# The rotational frame transformation from case (b) to case (d)

A Rydberg electron of orbital angular momentum $l$ outside a diatomic ion core in a $\Sigma^+$ state can be described in two angular bases. In Hund's case (b), the magnitude $\Lambda$ of the projection of $\mathbf l$ on the internuclear axis is sharp. In case (d), the rotational quantum number $N^+$ of the core is sharp. In both, the total angular momentum apart from spin, $\mathbf N=\mathbf N^++\mathbf l$, has quantum number $N$ and laboratory projection $M$. Within a block of given parity the two bases are related by

$$U_{N^+\Lambda}=\sqrt{\frac{2}{1+\delta_{\Lambda0}}}\,\sqrt{\frac{2N^++1}{2N+1}}\;\langle N^+0\,l\Lambda|N\Lambda\rangle ,\tag{1}$$

and the quantum defects $\mu_\Lambda$ of the molecule with fixed nuclei determine the reaction matrix between the rotational channels,

$$K_{N^+N^{+\prime}}=\sum_\Lambda U_{N^+\Lambda}\,\tan(\pi\mu_\Lambda)\,U_{N^{+\prime}\Lambda}.\tag{2}$$

The comments below derive these two formulas factor by factor.

## Comments on the ground rules

**1. What is assumed?** Let $r$ be the distance of the electron from the centre of mass of the core, and $r_0$ a radius that encloses the core.

- **P1.** The core is a rigid rotor in a single $\Sigma^+$ electronic state, with energies $BN^+(N^++1)$. Its vibration, electronic excitation and recoil are left out.
- **P2.** There are no external fields and no spin-dependent forces, so $N$, $M$ and parity are conserved. The total electron spin is fixed, and the defects belong to that spin.
- **P3.** The electron has a single value of $l$; couplings to other values are left out.
- **P4.** For $r\ge r_0$ the electron feels the Coulomb potential of a unit positive charge and nothing else.
- **P5.** For $r\le r_0$ the rotational energy is dropped, so the electron moves as in a molecule with a fixed axis. The interaction there is invariant under rotations about the axis and reflections in planes that contain it.
- **P6.** At $r_0$, the values and slopes of the inner solutions and of the Coulomb functions are taken as independent of energy, over a range that includes all the channel energies considered.

Equation (1) will follow from P1–P3. Equation (2) needs all six premises, together with $\cos\pi\mu_\Lambda\ne0$.

**2. Which phases are meant?** Spherical harmonics and the real Clebsch–Gordan coefficients $\langle j_1m_1\,j_2m_2|jm\rangle$ follow the Condon–Shortley convention. Angular momenta are in units of $\hbar$. Rotations are active, with Euler angles in the $z$–$y$–$z$ order and

$$D^j_{mm'}(\alpha,\beta,\gamma)=e^{-im\alpha}\,d^j_{mm'}(\beta)\,e^{-im'\gamma}.$$

The axis $\hat{\mathbf R}$ has polar angles $(\theta,\varphi)$, and the rotation $\Omega=(\varphi,\theta,0)$ carries the laboratory axes into the body axes. The direction of the electron is written $\hat{\mathbf r}$ in laboratory coordinates and $\hat{\mathbf r}'$ in body coordinates. The rotation law of spherical harmonics and their relation to the $D$ functions then read

$$Y_{lm}(\hat{\mathbf r})=\sum_\lambda D^{l*}_{m\lambda}(\Omega)\,Y_{l\lambda}(\hat{\mathbf r}'),\qquad Y_{N^+M^+}(\hat{\mathbf R})=\sqrt{\frac{2N^++1}{4\pi}}\,D^{N^+*}_{M^+0}(\Omega).\tag{3}$$

The projection $\lambda$ carries a sign, and $\Lambda=|\lambda|$.

## Comments on the matrix U

**3. What are the two bases, as functions?** The electronic function of the core is a common factor of all the states and is left unwritten. The case (d) state couples the rotor to the electron in the laboratory frame:

$$|N^+\rangle_d=\sum_{M^+,m}\langle N^+M^+\,lm|NM\rangle\,Y_{N^+M^+}(\hat{\mathbf R})\,Y_{lm}(\hat{\mathbf r}).\tag{4}$$

The case (b) state of signed projection attaches the orbital to the axis:

$$|\lambda\rangle_b=\sqrt{\frac{2N+1}{4\pi}}\,D^{N*}_{M\lambda}(\Omega)\,Y_{l\lambda}(\hat{\mathbf r}').\tag{5}$$

The same $\lambda$ stands in both factors of (5) because a $\Sigma$ core has no angular momentum about its axis, so that $\mathbf N\cdot\hat{\mathbf R}=\mathbf l\cdot\hat{\mathbf R}$. This common projection can exceed neither $l$ nor $N$ in magnitude. Hence $|\lambda|\le L$, where $L=\min(l,N)$.

**4. Where is the third Euler angle?** Turning the body axes through a further angle $\gamma$ about $\hat{\mathbf R}$ multiplies $D^{N*}_{M\lambda}$ by $e^{i\lambda\gamma}$. It also lowers the body azimuth of the electron by $\gamma$, which multiplies $Y_{l\lambda}$ by $e^{-i\lambda\gamma}$. The product is unchanged, so setting $\gamma=0$ loses nothing.

The normalisation integral therefore runs over two angles of the axis:

$$\int|D^N_{M\lambda}|^2\sin\theta\,d\theta\,d\varphi=\frac{4\pi}{2N+1}.$$

This fixes the prefactor in (5). States of different $\lambda$ are orthogonal because their spherical harmonics are orthogonal at each fixed orientation of the axis.

**5. Why does a single Clebsch–Gordan coefficient survive?** Insert both relations (3) into (4):

$$|N^+\rangle_d=\sqrt{\frac{2N^++1}{4\pi}}\sum_\lambda Y_{l\lambda}(\hat{\mathbf r}')\sum_{M^+,m}\langle N^+M^+\,lm|NM\rangle\,D^{N^+*}_{M^+0}\,D^{l*}_{m\lambda}.$$

The two $D$ functions have the same argument, so the Clebsch–Gordan series applies. With $M^++m=M$ it is

$$D^{N^+}_{M^+0}\,D^l_{m\lambda}=\sum_J\langle N^+M^+\,lm|JM\rangle\,\langle N^+0\,l\lambda|J\lambda\rangle\,D^J_{M\lambda}.$$

The coefficients are real, so the series holds for the complex conjugates too. The sum over laboratory projections is now the orthogonality relation

$$\sum_{M^+,m}\langle N^+M^+\,lm|NM\rangle\langle N^+M^+\,lm|JM\rangle=\delta_{JN}.$$

It removes both laboratory coefficients and leaves the one with body projections:

$$|N^+\rangle_d=\sqrt{\frac{2N^++1}{4\pi}}\sum_\lambda\langle N^+0\,l\lambda|N\lambda\rangle\,D^{N*}_{M\lambda}(\Omega)\,Y_{l\lambda}(\hat{\mathbf r}').$$

Comparison with (5) gives

$$|N^+\rangle_d=\sum_{\lambda=-L}^{L}V_{N^+\lambda}\,|\lambda\rangle_b,\qquad V_{N^+\lambda}=\sqrt{\frac{2N^++1}{2N+1}}\,\langle N^+0\,l\lambda|N\lambda\rangle.\tag{6}$$

The second square root in (1) is thus the ratio of the normalisation constants of the two rotational functions. The zero in the coefficient is the projection of $\mathbf N^+$ on the axis. The label $M$ has dropped out.

**6. Why is this an orthogonal matrix?** In (6) the row label $N^+$ is one of the two angular momenta being coupled, whereas the orthogonality relations sum over the resultant. The symmetry relation

$$\langle j_1m_1\,j_2m_2|jm\rangle=(-1)^{j_2+m_2}\sqrt{\frac{2j+1}{2j_1+1}}\,\langle j,-m;\,j_2m_2|j_1,-m_1\rangle$$

moves $N^+$ into the place of the resultant. Its square root cancels the one in (6):

$$V_{N^+\lambda}=(-1)^{l+\lambda}\,\langle N,-\lambda;\,l\lambda|N^+0\rangle.\tag{7}$$

Apart from a sign for each column, this is the matrix that couples $N$ and $l$ in the subspace of total projection zero. It has $2L+1$ columns, and $2L+1$ rows with $N^+=|N-l|,\dots,N+l$. That coupling matrix is orthogonal, and reversing the signs of columns preserves orthogonality. Hence $V$ is orthogonal, and (4) and (5) span the same space.

**7. Where does the plus sign of $\Sigma^+$ enter?** It enters through parity. Inversion of all particles sends $(\theta,\varphi)$ to $(\pi-\theta,\varphi+\pi)$. This leaves the body $x$ axis unchanged and reverses the body $y$ and $z$ axes. Since each electron position is reversed too, its body coordinates change as $(x',y',z')\to(-x',y',z')$. That is a reflection in a plane containing the axis, under which a $\Sigma^+$ function is unchanged.

The parity of (4) then comes from its two spherical harmonics and equals $(-1)^{N^++l}$. Write it as $\eta(-1)^N$, with

$$\eta=(-1)^{N^++l-N}.$$

Reversing all three projections in a Clebsch–Gordan coefficient multiplies it by $(-1)^{j_1+j_2-j}$. For the coefficient in (6) this factor is $\eta$, so

$$V_{N^+,-\lambda}=\eta\,V_{N^+\lambda}.\tag{8}$$

**8. Where does $\sqrt{2/(1+\delta_{\Lambda0})}$ come from?** Equation (8) shows that $+\Lambda$ and $-\Lambda$ occur in a fixed combination. Define

$$|\Lambda,\eta\rangle_b=\frac{|\Lambda\rangle_b+\eta\,|{-\Lambda}\rangle_b}{\sqrt{2(1+\delta_{\Lambda0})}}.$$

For $\Lambda>0$ the two terms are orthogonal, and the denominator is $\sqrt2$. For $\Lambda=0$ and $\eta=+1$ they are the same state, and the denominator is 2. For $\Lambda=0$ and $\eta=-1$ they cancel, and there is no such state.

By (6) and (8), a case (d) state with label $\eta$ has the overlap

$${}_b\langle\Lambda,\eta'|N^+\rangle_d=\frac{1+\eta\eta'}{\sqrt{2(1+\delta_{\Lambda0})}}\,V_{N^+\Lambda}.$$

This vanishes for $\eta'=-\eta$. For $\eta'=\eta$ it equals $\sqrt{2/(1+\delta_{\Lambda0})}\,V_{N^+\Lambda}$, which is (1).

The passage from signed $\lambda$ to $(\Lambda,\eta)$ is itself orthogonal, so each parity block of $U$ is an orthogonal matrix. Within a block,

$$|N^+\rangle_d=\sum_\Lambda U_{N^+\Lambda}|\Lambda,\eta\rangle_b,\qquad|\Lambda,\eta\rangle_b=\sum_{N^+}U_{N^+\Lambda}|N^+\rangle_d.\tag{9}$$

The block $\eta=+1$ has $\Lambda=0,\dots,L$ and the $L+1$ values $N^+=N+l,\,N+l-2,\dots,|N-l|$. The block $\eta=-1$ has $\Lambda=1,\dots,L$ and the $L$ values of $N^+$ that lie between those.

**9. What does this give for a p electron?** Take $l=1$ and $N\ge1$. The block $\eta=+1$ contains $N^+=N-1$ and $N+1$. The closed forms of the coefficients with $j_2=1$ give

$$\langle N-1,0;10|N0\rangle=\sqrt{\frac{N}{2N-1}},\qquad\langle N-1,0;11|N1\rangle=\sqrt{\frac{N+1}{2(2N-1)}},$$

$$\langle N+1,0;10|N0\rangle=-\sqrt{\frac{N+1}{2N+3}},\qquad\langle N+1,0;11|N1\rangle=\sqrt{\frac{N}{2(2N+3)}}.$$

In (1), the factor $2N^++1$ cancels $2N-1$ in the first line and $2N+3$ in the second. For $\Lambda=1$ the parity factor cancels the remaining 2 in the denominators. With rows $N^+=N-1,\,N+1$ and columns $\Sigma$ ($\Lambda=0$), $\Pi$ ($\Lambda=1$),

$$U=\begin{pmatrix}c&s\\-s&c\end{pmatrix},\qquad c=\sqrt{\frac{N}{2N+1}},\qquad s=\sqrt{\frac{N+1}{2N+1}}.\tag{10}$$

The $\Sigma$ weight of a case (d) state is the probability $U_{N^+0}^2$ of finding zero projection on the axis. **For $N^+=N-1$ it is $N/(2N+1)$**, and for $N^+=N+1$ it is $(N+1)/(2N+1)$. The two weights add to one, and both tend to 1/2 as $N\to\infty$.

The block $\eta=-1$ contains the single state $N^+=N$. Since $\langle N0\,11|N1\rangle=-1/\sqrt2$, it has $U=-1$: this state is pure $\Pi$ and belongs to cases (b) and (d) at once. For $N=0$ there is again a single state, with $N^+=1$, and it is pure $\Sigma$.

**10. Why are two bases needed?** The rotational energy is diagonal in case (d), with the entries $BN(N-1)$ and $B(N+1)(N+2)$ for the block (10). Transforming it to case (b) gives

$$B\,U^{T}\begin{pmatrix}N(N-1)&0\\0&(N+1)(N+2)\end{pmatrix}U=B\begin{pmatrix}N(N+1)+2&-2\sqrt{N(N+1)}\\-2\sqrt{N(N+1)}&N(N+1)\end{pmatrix}.$$

The off-diagonal entry, for example, is $Bcs\,[N(N-1)-(N+1)(N+2)]=-2B(2N+1)cs$. Rotation therefore mixes $\Sigma$ with $\Pi$; this is the $l$-uncoupling term. An axially symmetric interaction that distinguishes $\Sigma$ from $\Pi$ is diagonal in case (b) with unequal entries, so it does not commute with this matrix. Premises P4 and P5 assign the two operators to different regions of $r$. Each region then has its own diagonal basis, and $U$ joins them at $r_0$.

## Comments on the matrix K

**11. Which radial functions define K?** Label the case (d) channels of one block by $i$, and write each radial function as $u(r)/r$. Measure the total energy $E$ from the ionisation limit of the non-rotating core. The electron in channel $i$ has the energy

$$\varepsilon_i=E-BN_i^+(N_i^++1).$$

By P4 the channels are uncoupled for $r\ge r_0$. In each, $u$ is a combination of the energy-normalised regular and irregular Coulomb functions $f_i$ and $g_i$. Their signs are fixed here by their standard forms at large $r$. For an open channel, $\varepsilon_i>0$,

$$f_i\to A_i\sin\xi_i(r),\qquad g_i\to-A_i\cos\xi_i(r),\tag{11}$$

where $\xi_i$ is the phase of the Coulomb wave and $A_i\propto\varepsilon_i^{-1/4}$ gives all channels the same flux. For a closed channel, write $\varepsilon_i=-\mathrm{Ry}/\nu_i^2$, with Ry the Rydberg energy and $\nu_i>l$. Then

$$f_i\to\sin(\pi\nu_i)\,G_i(r),\qquad g_i\to-\cos(\pi\nu_i)\,G_i(r),\tag{12}$$

where $G_i$ grows exponentially and the decaying parts are not shown.

**12. Why is there one defect for each $\Lambda$?** By the axial symmetry in P5, the inner motion conserves $\lambda$. By the reflection symmetry, it is the same for $+\lambda$ and $-\lambda$. With the rotational energy dropped, it does not involve $N$ or $M$. The inner solution that is regular at the origin thus reaches $r_0$ with a logarithmic derivative labelled by $\Lambda$.

By P6 the Coulomb functions at $r_0$ need no channel label. They are linearly independent, so any value and slope can be matched by a combination of them. After normalisation, the inner solution at $r_0$ has the value and slope of

$$\Psi_\Lambda=\frac1r\,|\Lambda,\eta\rangle_b\,\bigl[f\cos\pi\mu_\Lambda-g\sin\pi\mu_\Lambda\bigr].\tag{13}$$

This defines $\mu_\Lambda$ up to an integer. If the axis were held fixed at all $r$, (12) would give the bracket the growing part $\sin\pi(\nu+\mu_\Lambda)\,G$. That part vanishes at $\nu=n-\mu_\Lambda$ with integer $n$, which identifies $\mu_\Lambda$ as the quantum defect for fixed nuclei.

**13. How is the solution carried outward?** Expand the angular factor of (13) by (9). The component in channel $i$ has, at $r_0$, the value and slope of $U_{i\Lambda}[f\cos\pi\mu_\Lambda-g\sin\pi\mu_\Lambda]$. By P6 the same combination of $f_i$ and $g_i$ has this value and slope, and it solves the outer equation of channel $i$. A solution of a second-order equation is fixed by its value and slope at one point. Hence, for all $r\ge r_0$,

$$\Psi_\Lambda=\frac1r\sum_i|N_i^+\rangle_d\,U_{i\Lambda}\bigl[f_i\cos\pi\mu_\Lambda-g_i\sin\pi\mu_\Lambda\bigr].\tag{14}$$

The functions $f_i$ and $g_i$ belong to different energies in different channels. The bracket therefore cannot in general be taken out of the sum at large $r$, and $\Lambda$ ceases to be sharp there. The rotation of the core enters the dynamics through this dependence on $i$.

**14. Why is it the tangent that is transformed?** The reaction matrix is defined by the solutions that contain the regular function in a single channel $j$:

$$\Psi^{(j)}=\frac1r\sum_i|N_i^+\rangle_d\,\bigl[f_i\,\delta_{ij}-g_i\,K_{ij}\bigr].$$

To bring (14) into this form, take the combination

$$\Psi^{(j)}=\sum_\Lambda\Psi_\Lambda\,\frac{U_{j\Lambda}}{\cos\pi\mu_\Lambda}.$$

The coefficient of $f_i$ becomes $\sum_\Lambda U_{i\Lambda}U_{j\Lambda}=\delta_{ij}$, as required. The coefficient of $-g_i$ becomes $\sum_\Lambda U_{i\Lambda}\tan(\pi\mu_\Lambda)\,U_{j\Lambda}$. This proves (2).

Thus $K$ is real and symmetric, its eigenvalues are $\tan\pi\mu_\Lambda$, and its eigenvectors are the columns of $U$. Reversing the sign of a case (b) state leaves $K$ unchanged. Reversing the sign of a case (d) state reverses the off-diagonal elements in its row and column and leaves the eigenvalues unchanged.

For the p block (10), let channel 1 be $N^+=N-1$ and channel 2 be $N^+=N+1$. With $t_\Lambda=\tan\pi\mu_\Lambda$,

$$K_{11}=\frac{Nt_\Sigma+(N+1)t_\Pi}{2N+1},\qquad K_{22}=\frac{(N+1)t_\Sigma+Nt_\Pi}{2N+1},$$

$$K_{12}=K_{21}=\frac{\sqrt{N(N+1)}}{2N+1}\,(t_\Pi-t_\Sigma).\tag{15}$$

The diagonal elements are means of the tangents, weighted with the $\Sigma$ and $\Pi$ weights. The coupling vanishes when the difference $d=\mu_\Sigma-\mu_\Pi$ is an integer. In the block $\eta=-1$, the single element is $K=t_\Pi$.

## Comments on the consequences

**15. What does the off-diagonal element measure?** Let all channels of the block be open. By (11), the radial part of $\Psi^{(j)}$ in channel $i$ tends to

$$\frac{A_i}{2\mathrm i}\Bigl[e^{\mathrm i\xi_i}(1+\mathrm iK)_{ij}-e^{-\mathrm i\xi_i}(1-\mathrm iK)_{ij}\Bigr].$$

Multiplication from the right by $(1-\mathrm iK)^{-1}$ leaves an incoming wave in a single channel. The outgoing amplitudes then form the matrix

$$S=(1+\mathrm iK)(1-\mathrm iK)^{-1}=U\,\mathrm{diag}\bigl(e^{2\pi\mathrm i\mu_\Lambda}\bigr)\,U^T.$$

For the p block, $S_{12}=cs\,(e^{2\pi\mathrm i\mu_\Pi}-e^{2\pi\mathrm i\mu_\Sigma})$. The probability that one collision changes $N^+$ from $N-1$ to $N+1$ is therefore

$$|S_{12}|^2=\frac{4N(N+1)}{(2N+1)^2}\,\sin^2\pi d.\tag{16}$$

**16. How do bound levels follow?** Let all channels be closed, and form $\sum_\Lambda a_\Lambda\Psi_\Lambda$. By (12) and (14), its growing part vanishes in every channel if

$$\sum_\Lambda U_{i\Lambda}\sin\pi(\nu_i+\mu_\Lambda)\,a_\Lambda=0\quad\text{for each }i.\tag{17}$$

With $\nu$ and $\mu$ read as diagonal matrices, the matrix of this system is $\cos\pi\nu\,(\tan\pi\nu+K)\,U\cos\pi\mu$. Where the cosines are nonzero, the condition for a level is thus $\det(\tan\pi\nu+K)=0$. The form (17) has no poles, and for the p block its determinant gives

$$c^2\sin\pi(\nu_1+\mu_\Sigma)\sin\pi(\nu_2+\mu_\Pi)+s^2\sin\pi(\nu_1+\mu_\Pi)\sin\pi(\nu_2+\mu_\Sigma)=0.\tag{18}$$

Both $\nu_i$ refer to the same total energy. The thresholds differ by $\Delta=2B(2N+1)$, so

$$\frac{1}{\nu_2^2}-\frac{1}{\nu_1^2}=\frac{\Delta}{\mathrm{Ry}},\qquad\nu_2=\frac{\nu_1}{\sqrt{1+\nu_1^2\Delta/\mathrm{Ry}}}.\tag{19}$$

To label the roots, put $k=\nu_1-\nu_2$ and turn each product of sines in (18) into a difference of cosines:

$$\cos\pi(\nu_1+\nu_2+\mu_\Sigma+\mu_\Pi)=c^2\cos\pi(k+d)+s^2\cos\pi(k-d).$$

The right side is a weighted mean of two cosines, so it can be written as $\cos\pi w$ with $0\le w\le1$. Using $s^2-c^2=1/(2N+1)$, the levels satisfy

$$\nu_1+\nu_2+\mu_\Sigma+\mu_\Pi=2n\pm w,\qquad\cos\pi w=\cos\pi k\,\cos\pi d+\frac{\sin\pi k\,\sin\pi d}{2N+1},\tag{20}$$

with integer $n$. For non-integer $d$, the first row of (17) fixes the ratio $a_\Sigma:a_\Pi$. The share of the $\Sigma$ solution in the short-range amplitudes of a level is then

$$P_\Sigma=\frac{a_\Sigma^2}{a_\Sigma^2+a_\Pi^2}=\frac{s^2\sin^2\pi(\nu_1+\mu_\Pi)}{s^2\sin^2\pi(\nu_1+\mu_\Pi)+c^2\sin^2\pi(\nu_1+\mu_\Sigma)}.\tag{21}$$

**17. When is a level pure case (b) at short range?** If $k$ is an integer, replacing $\nu_2$ by $\nu_1$ multiplies both terms of (18) by $(-1)^k$. Since $c^2+s^2=1$, the condition becomes

$$\sin\pi(\nu_1+\mu_\Sigma)\,\sin\pi(\nu_1+\mu_\Pi)=0.$$

By (21), a level that falls at such an energy has $P_\Sigma=1$ or $P_\Sigma=0$. The value $k=0$ is the limit of a non-rotating core. The values $k=1,2,\dots$ are reached higher in the series, because by (19) $k$ grows without bound as $\nu_1\to\infty$.

To first order in $\nu_1^2\Delta/\mathrm{Ry}$, (19) gives $k=\nu_1^3\Delta/(2\,\mathrm{Ry})$. The Kepler period of the electron is $T=\pi\hbar\nu_1^3/\mathrm{Ry}$, and a rotor of angular momentum $(N+\tfrac12)\hbar$ turns at $\omega=B(2N+1)/\hbar$. To this order $k=\omega T/\pi$, the number of half turns that the axis makes during one orbit.

## A numerical illustration: a model of the Li₂ np series

**18. The parameters and the matrices.** Take two nuclei of mass $m=$ 7 amu each, $l=1$, $N=$ 10 and the block $\eta=+1$. The $\Sigma^+$ core is assumed to have the bond length $R=$ 3 Å, and the assumed defects are $\mu_\Sigma=$ 0.3 and $\mu_\Pi=$ −0.1. All the results below belong to this model and are not data for the real molecule. Energies are quoted as wavenumbers.

The moment of inertia is $mR^2/2$, so $B=\hbar^2/(mR^2)$, which is 0.535 cm⁻¹. The two channels have $N^+=$ 9 and 11, and their thresholds are $\Delta=$ 22.5 cm⁻¹ apart. By (10), their $\Sigma$ weights are 0.476 and 0.524.

The eigenvalues of $K$ are $t_\Sigma=$ 1.38 and $t_\Pi=$ −0.325. Equation (15) gives $K_{11}=$ 0.485, $K_{22}=$ 0.566 and $K_{12}=$ −0.850. Above both thresholds, (16) gives the probability 0.902 for a change of rotational state in one collision.

**19. The levels.** By (19), $k$ reaches 1 at $\nu_1=$ 21.88. The table gives three pairs of roots of (20), with their binding energies $\mathrm{Ry}/\nu_1^2$ below the lower threshold and their $\Sigma$ shares from (21).

| $n$ | Sign in (20) | $\nu_1$ | $k$ | Binding energy (cm⁻¹) | $P_\Sigma$ |
|---|---|---|---|---|---|
| 6 | − | 5.710 | 0.019 | 3365.9 | 0.999 |
| 6 | + | 6.111 | 0.023 | 2938.3 | 0.001 |
| 17 | − | 16.898 | 0.473 | 384.3 | 0.532 |
| 17 | + | 17.403 | 0.516 | 362.3 | 0.531 |
| 21 | + | 21.687 | 0.975 | 233.3 | 0.998 |
| 22 | − | 22.115 | 1.031 | 224.4 | 0.003 |

The first pair has $k$ near zero and a separation of 428 cm⁻¹, larger than $\Delta$. One level is $\Sigma$ and the other $\Pi$, each to within one per cent. The second pair has $k$ near 1/2, and both levels have $\Sigma$ shares between 2/5 and 3/5, so $\Lambda$ does not label them. The third pair lies on either side of $k=1$. Its separation of 8.95 cm⁻¹ is smaller than $\Delta$, yet its short-range amplitudes are again $\Sigma$ and $\Pi$ to within one per cent, because the two channel phases $\pi\nu_1$ and $\pi\nu_2$ differ by nearly $\pi$.

How does the $\Sigma$ share change along the whole series? The plot shows $P_\Sigma$ from (21) against $\nu_1$ for $N=$ 10, $\mu_\Sigma=$ 0.3 and $\mu_\Pi=$ −0.1, with one curve for each sign in (20), on which all levels of that sign lie, and with the six levels of the table as points. The two branches start as almost pure $\Sigma$ and $\Pi$, are about evenly mixed near $k=1/2$, and are pure again, with their characters exchanged, at $k=1$, where $\nu_1=$ 21.88.

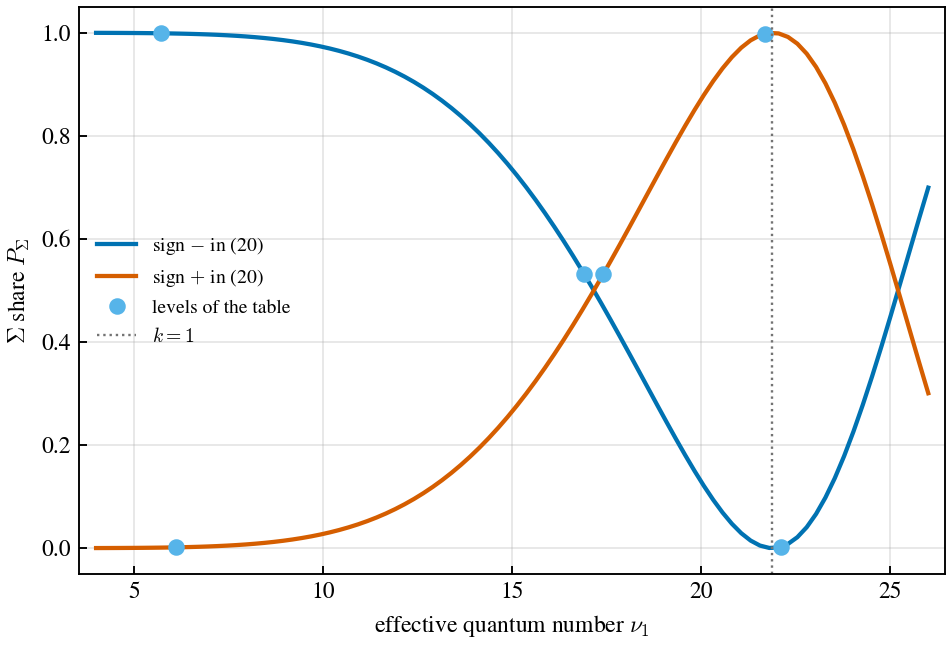

